THE RESPONSE EIGENPROBLEM FOR COMPLEX SPINORS: COMMENTS IN THE MARGIN

The line under comment is

[[A, B], [B*, A*]] (X, Y) = ω (X, −Y).

Conventions. Units have ħ = 1, so ω is an energy. A star is complex conjugation without transposition, and a dagger is conjugation with transposition. The letters i, j number occupied spinors, a, b virtual ones, and p, q, r, s either kind. The spinors are orthonormal, with two or four components, and occupations are 1 or 0. For an operator d, d_pq = ⟨p|d|q⟩. M is the matrix on the left, S = diag(1, −1) is the metric, and z = (X, Y) is a column. N is the number of pairs ia.

COMMENT 1, beside “A is Hermitian and B is symmetric”

Problem 1. The energy E[P] is a real, twice differentiable function of the one-particle density matrix P, without memory. Derive the line from i dP/dt = [F, P], and find which property of E gives each symmetry.

Solution. Expand E about the ground state:

E = E₀ + Σ F_pq δP_qp + ½ Σ K_pq,rs δP_qp δP_rs.

The order of the two factors δP is immaterial, so K can be chosen with

K_pq,rs = K_sr,qp. (exchange)

E is real for Hermitian δP, where (δP_qp)* = δP_pq. Hermitian matrices span all matrices by complex combination, so the coefficients obey

(K_pq,rs)* = K_qp,sr. (reality)

The operator F changes by δF_pq = Σ K_pq,rs δP_rs. Write the part of δP that varies as exp(−iωt) with δP_ai = X_ia and δP_ia = Y_ia. The ground-state P is 1 on occupied and 0 on virtual spinors, and F is diagonal with entries ε. The linear part of the equation of motion is then

ωX_ia = (ε_a − ε_i) X_ia + δF_ai,
ωY_ia = −(ε_a − ε_i) Y_ia − δF_ia.

Inserting δF gives

A_ia,jb = δ_ij δ_ab (ε_a − ε_i) + K_ai,bj,  B_ia,jb = K_ai,jb.

By reality, the coefficients K_ia,bj and K_ia,jb of the second equation are the conjugates of K_ai,jb and K_ai,bj. This puts B* and A* in the lower row. Reality followed by exchange gives (K_ai,bj)* = K_ia,jb = K_bj,ai, so A is Hermitian. Exchange alone gives K_ai,jb = K_bj,ia, so B is symmetric.

One-pair example. Let the interaction energy be ½k(Tr dP)² with a Hermitian d and a real k. Then K_pq,rs = k d_pq d_sr. For a single pair with d_ia = m and ε_a − ε_i = Δ,

A = Δ + k|m|²,  B = k(m*)².

B carries twice the phase of m*, while A carries none.

COMMENT 2, beside “the roots come in pairs”

Problem 2. Show that a root ω with vector (X, Y) implies a root −ω* with vector (Y*, X*). Find what the hermiticity of M adds, and decide when the sum and difference of the two rows close on X + Y and X − Y.

Solution. Let J exchange the upper and lower halves of a column. The block form gives M* = JMJ, and the metric gives JSJ = −S. Conjugate Mz = ωSz and multiply by J:

M(Jz*) = −ω* S(Jz*).

The column Jz* is (Y*, X*), which proves the pairing. Its norm follows from the same rule: (Jz*)†S(Jz*) = −(X†X − Y†Y).

Hermiticity of M gives det(M − ωS)* = det(M − ω*S), so ω* is also a root. A complex root off both axes therefore belongs to a set of four: ω, ω*, −ω and −ω*. For a real root the set shrinks to ω and −ω. The polynomial det(M − ωS) is even in ω and has real coefficients.

Now add and subtract the rows:

(A + B*)X + (A* + B)Y = ω(X − Y),
(A − B*)X − (A* − B)Y = ω(X + Y).

The first left side depends on X + Y alone if A + B* = A* + B, which means Im A = Im B. The second depends on X − Y alone if A − B* = A* − B, which means Im A = −Im B. Both hold together if and only if A and B are real. The reduction to a problem of half the size with (A − B)(A + B) thus has real matrices as its premise.

In the one-pair example the roots obey

ω² = A² − |B|² = Δ² + 2Δk|m|².

The product (A − B)(A + B) would give A² − B², which changes when the virtual spinor is multiplied by a phase factor.

COMMENT 3, beside “real if the Hessian is positive definite”

Problem 3. Displacements of a determinant have the form (X, X*), whereas response vectors (X, Y) have independent halves. Show that positive curvature for the former is enough. Then prove that the roots are real, that the norm has the sign of ω, and that the vectors are complete.

Solution. Rotate the occupied spinors by a small amount X. To second order, the change of P within the occupied and virtual blocks adds Σ (ε_a − ε_i)|X_ia|² to the energy, and the K term adds its quadratic form. The sum is

E₂ = ½ p†Mp with p = (X, X*).

Any column z = (X, Y) can be written as z = p + iq, where p has upper half (X + Y*)/2, q has upper half (X − Y*)/(2i), and each lower half is the conjugate of the upper. For two such columns Jp = p* and Jq = q*, so M* = JMJ makes p†Mq real. Since M is Hermitian, p†Mq = q†Mp. The cross terms cancel:

z†Mz = p†Mp + q†Mq.

If E₂ > 0 for every nonzero rotation, M is therefore positive definite on all complex columns.

Multiply Mz = ωSz by z†:

z†Mz = ω (X†X − Y†Y).

The left side is positive and the bracket is real. Hence ω is real and nonzero, and the norm has the sign of ω. Scaling z makes the norm +1 for ω > 0 and −1 for ω < 0.

For completeness, read the equation as Sz = (1/ω)Mz and set y = M^(1/2) z. Then

M^(−1/2) S M^(−1/2) y = (1/ω) y

is an ordinary Hermitian eigenproblem. It has 2N orthonormal vectors y_n, also when roots coincide. The scaled columns z_n = |ω_n|^(1/2) M^(−1/2) y_n satisfy z_m†Sz_n = σ_n δ_mn, where σ_n is the sign of ω_n. Collect them in a square matrix Z, and the signs in a diagonal matrix σ. From Z†SZ = σ follows Z⁻¹ = σZ†S, and so

Σ_n σ_n z_n z_n† = S.

By Comment 2 each vector of norm +1 has a partner of norm −1, so there are N of each.

COMMENT 4, beside “two- and four-component”

Problem 4. A four-component list of virtual spinors may include negative-energy spinors, which lie below the occupied ones. Examine the premise of Comment 3 for two pairs with A = diag(Δ, −L), B₁₂ = B₂₁ = b and B₁₁ = B₂₂ = 0, where Δ and L are positive.

Solution. The second diagonal element of A is negative, so M is not positive definite. X₁ couples to Y₂ alone:

ωX₁ = ΔX₁ + bY₂,
ωY₂ = −b*X₁ + LY₂.

The roots of this block are

ω = (Δ + L)/2 ± √((L − Δ)²/4 − |b|²).

At b = 0 the root ω = L belongs to a vector with Y₂ alone. It is positive and has norm −1, so the sign of the norm no longer follows the sign of ω. For |b| < |L − Δ|/2 the roots are real although M is indefinite: positive definiteness is sufficient for real roots, and not necessary. For |b| > |L − Δ|/2 they are complex. The difference of z†Mz = ω z†Sz and its conjugate then gives (ω − ω*) z†Sz = 0, so a complex root has norm zero and cannot be scaled to ±1.

If the virtual list holds positive-energy spinors above the occupied ones, every ε_a − ε_i is positive. Positive definiteness of M is then a condition on K. The comments below take it as a premise or prove it.

COMMENT 5, beside “the transition moment is Σ (d_ia X_ia + d_ai Y_ia)”

Problem 5. Derive the moment, including the order of the indices, from the response to a perturbation v exp(−iωt) + v† exp(iωt) with real ω.

Solution. The perturbation adds v_ai to δF_ai and v_ia to δF_ia. With the column V = (v_ai, v_ia) the driven equation is

(M − ωS) z = −V.

The response of an observable with Hermitian d is

Tr(d δP) = Σ (d_ia X_ia + d_ai Y_ia) = D†z, with D = (d_ai, d_ia).

Since (M − ωS)z_n = (ω_n − ω)Sz_n, the completeness relation of Comment 3 gives the inverse:

(M − ωS)⁻¹ = Σ_n σ_n z_n z_n† / (ω_n − ω).

Let t_n(d) = D†z_n for a root ω_n > 0 of norm +1. The partner column (Y*, X*) gives t_n(d)*. For Hermitian v the response becomes

Σ_(ω_n>0) [ t_n(d) t_n(v)*/(ω − ω_n) − t_n(d)* t_n(v)/(ω + ω_n) ].

First-order perturbation theory for many-electron states gives the same expression with ⟨0|d|n⟩ in place of t_n(d). For a root with one vector of norm +1 and one many-electron state, therefore,

⟨0|d|n⟩ = Σ (d_ia X_ia + d_ai Y_ia),

up to one phase factor, which is common to all operators d. For a repeated root the comparison equates the sum of t_n(d) t_n(v)* over its vectors of norm +1 with the sum of ⟨0|d|n⟩⟨0|v|n⟩* over its states.

A change of spinor phase tests the index order. Replace |a⟩ by e^(iα)|a⟩ at fixed δP. Then X_ia gains e^(−iα), Y_ia gains e^(iα), d_ia gains e^(iα) and d_ai gains e^(−iα). Both products are unchanged. In Σ d_ia (X_ia + Y_ia) the second product gains e^(2iα), so that sum is no observable for complex spinors.

In the one-pair example with v = d, inversion of the 2 × 2 matrix gives the response −2Δ|m|²/(ω₀² − ω²) with ω₀² = Δ² + 2Δk|m|². Hence ω₀|t|² = Δ|m|², which does not depend on k.

COMMENT 6, beside “with complex spinors”

Problem 6. Set up A and B for a model of a two-dimensional semiconductor channel with spin–orbit coupling. Valley K has one valence spinor v with spin up and two conduction spinors,

c₁ = √w₁ c↑ + e^(iφ) √w₂ c↓,  c₂ = −e^(−iφ) √w₂ c↑ + √w₁ c↓,  w₁ + w₂ = 1.

Valley K′ holds their time-reversed partners. The gaps Δ₁ < Δ₂, the weight w₁, the phase φ and the interaction are assumed parameters of the model. The interaction energy is ½k|Tr dP|² with k > 0 and the in-plane dipole vector d. Dipole elements between the valleys vanish.

Solution. The dipole operator leaves spin unchanged, so v couples to the c↑ part. Let that element be μe with μ real and e = (1, i)/√2. Then

⟨v|d|c_n⟩ = μ u_n e,  u₁ = √w₁,  u₂ = −e^(−iφ) √w₂.

Time reversal is antiunitary and commutes with d, so the elements in K′ are the conjugates μ u_n* e*. Pairs between the valleys have no dipole element and drop out of this interaction.

The kernel is K_pq,rs = k d_pq·d_sr, with dot products taken without conjugation: e*·e = 1 and e·e = e*·e* = 0. Put κ = kμ², and let U be the matrix with U_nm = u_n* u_m. In the order (K, K′), and with the gaps in the diagonal matrix Δ,

A = [[Δ + κU, 0], [0, Δ + κU*]],  B = [[0, κU], [κU*, 0]].

A is Hermitian because U is. B is symmetric because the transpose of U is U*. B is complex for general φ, and it links an excitation in one valley to a de-excitation in the other.

For each component of d let D be the column of Comment 5. Then M is the diagonal matrix of gaps plus k times the sum of DD† over the two components. The gaps are positive and DD† has no negative eigenvalue, so M is positive definite and Comment 3 applies.

COMMENT 7, beside “the spectrum”

Problem 7. Find the roots and strengths of the channel model for the assumed values Δ₁ = 1.6 eV, Δ₂ = 1.7 eV, κ = 0.05 eV, w₁ = 0.1 and φ = 0.7. Define the strength as ω|t|²/μ², with t the moment along the polarisation that the transition carries.

Solution. X in valley K couples to Y in valley K′. With s = Σ u_n (X_n + Y_n) the equations give

X_n = −κ u_n* s/(Δ_n − ω),  Y_n = −κ u_n* s/(Δ_n + ω).

Inserting these into s and dividing by s leaves a condition on p = ω²:

Q(p) = 1 + 2κ Σ w_n Δ_n/(Δ_n² − p) = 0.

The phase φ has dropped out. Multiplying by both denominators gives p² − Tp + C = 0, where

T = Δ₁² + Δ₂² + 2κ(w₁Δ₁ + w₂Δ₂),
C = Δ₁²Δ₂² + 2κΔ₁Δ₂(w₁Δ₂ + w₂Δ₁).

The roots are

ω₁ = 1.6034 eV and ω₂ = 1.7459 eV.

The first lies between the two gaps and the second above both. Exchanging the valleys conjugates the equations, so each root occurs twice.

For the moment, X contributes μ u_n e from valley K. Y contributes d_ai of valley K′, which is the conjugate of μ u_n* e* and therefore again μ u_n e. The sum is t = μ s e: the transition carries one circular polarisation, and its partner with the valleys exchanged carries e*.

The norm X†X − Y†Y = 1 fixes |s|:

ω|s|² = 1 / [4κ² Σ w_n Δ_n/(Δ_n² − ω²)²].

The right side is 1/(2κQ′(p)) at the root. The function 1/Q tends to 1 at large p and has simple poles at the two roots, with residues 1/Q′. Its expansion at large p begins 1 + 2κ(w₁Δ₁ + w₂Δ₂)/p. Equating the coefficients of 1/p gives the sum rule

ω₁|s₁|² + ω₂|s₂|² = w₁Δ₁ + w₂Δ₂.

The interaction moves strength between the transitions and leaves the total unchanged:

Share of the lower transition at κ = 0: 9.47 %
Share of the lower transition with the assumed κ: 4.28 %
Share of the upper transition with the assumed κ: 95.7 %

The lower transition owes its strength to the spin-up weight w₁ of c₁. With these parameters the interaction takes away more than half of its share.

The interaction κ is varied in the plot for three weights w₁, with the gaps held at 1.6 eV and 1.7 eV. The share of the lower transition falls as κ grows, even where c₁ carries most of the spin-up weight.

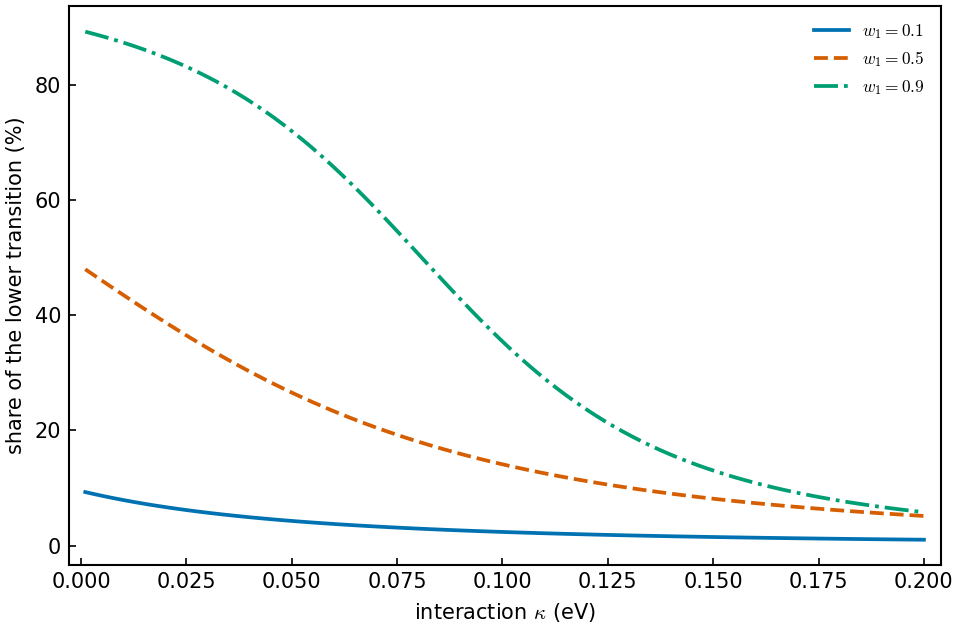

The block B enters the roots as well. Setting B = 0 leaves the eigenvalues of Δ + κU, and the upper one lies 0.68 meV above ω₂.

The index order of Comment 5 now acts on the polarisation. The sum Σ d_ia (X_ia + Y_ia) would add the term μ e* Σ u_n* Y_n, of the opposite handedness. For the upper transition its size relative to the correct moment would be

κ |Σ (u_n*)²/(Δ_n + ω₂)| = 0.0134,

and 0.0146 for φ = 0. The change with φ comes from the formula, because φ can be removed by multiplying c₂ by e^(iφ) and c↓ by e^(−iφ). With d_ai Y_ia the term of opposite handedness is absent, and the roots, strengths and polarisations of the channel do not depend on φ.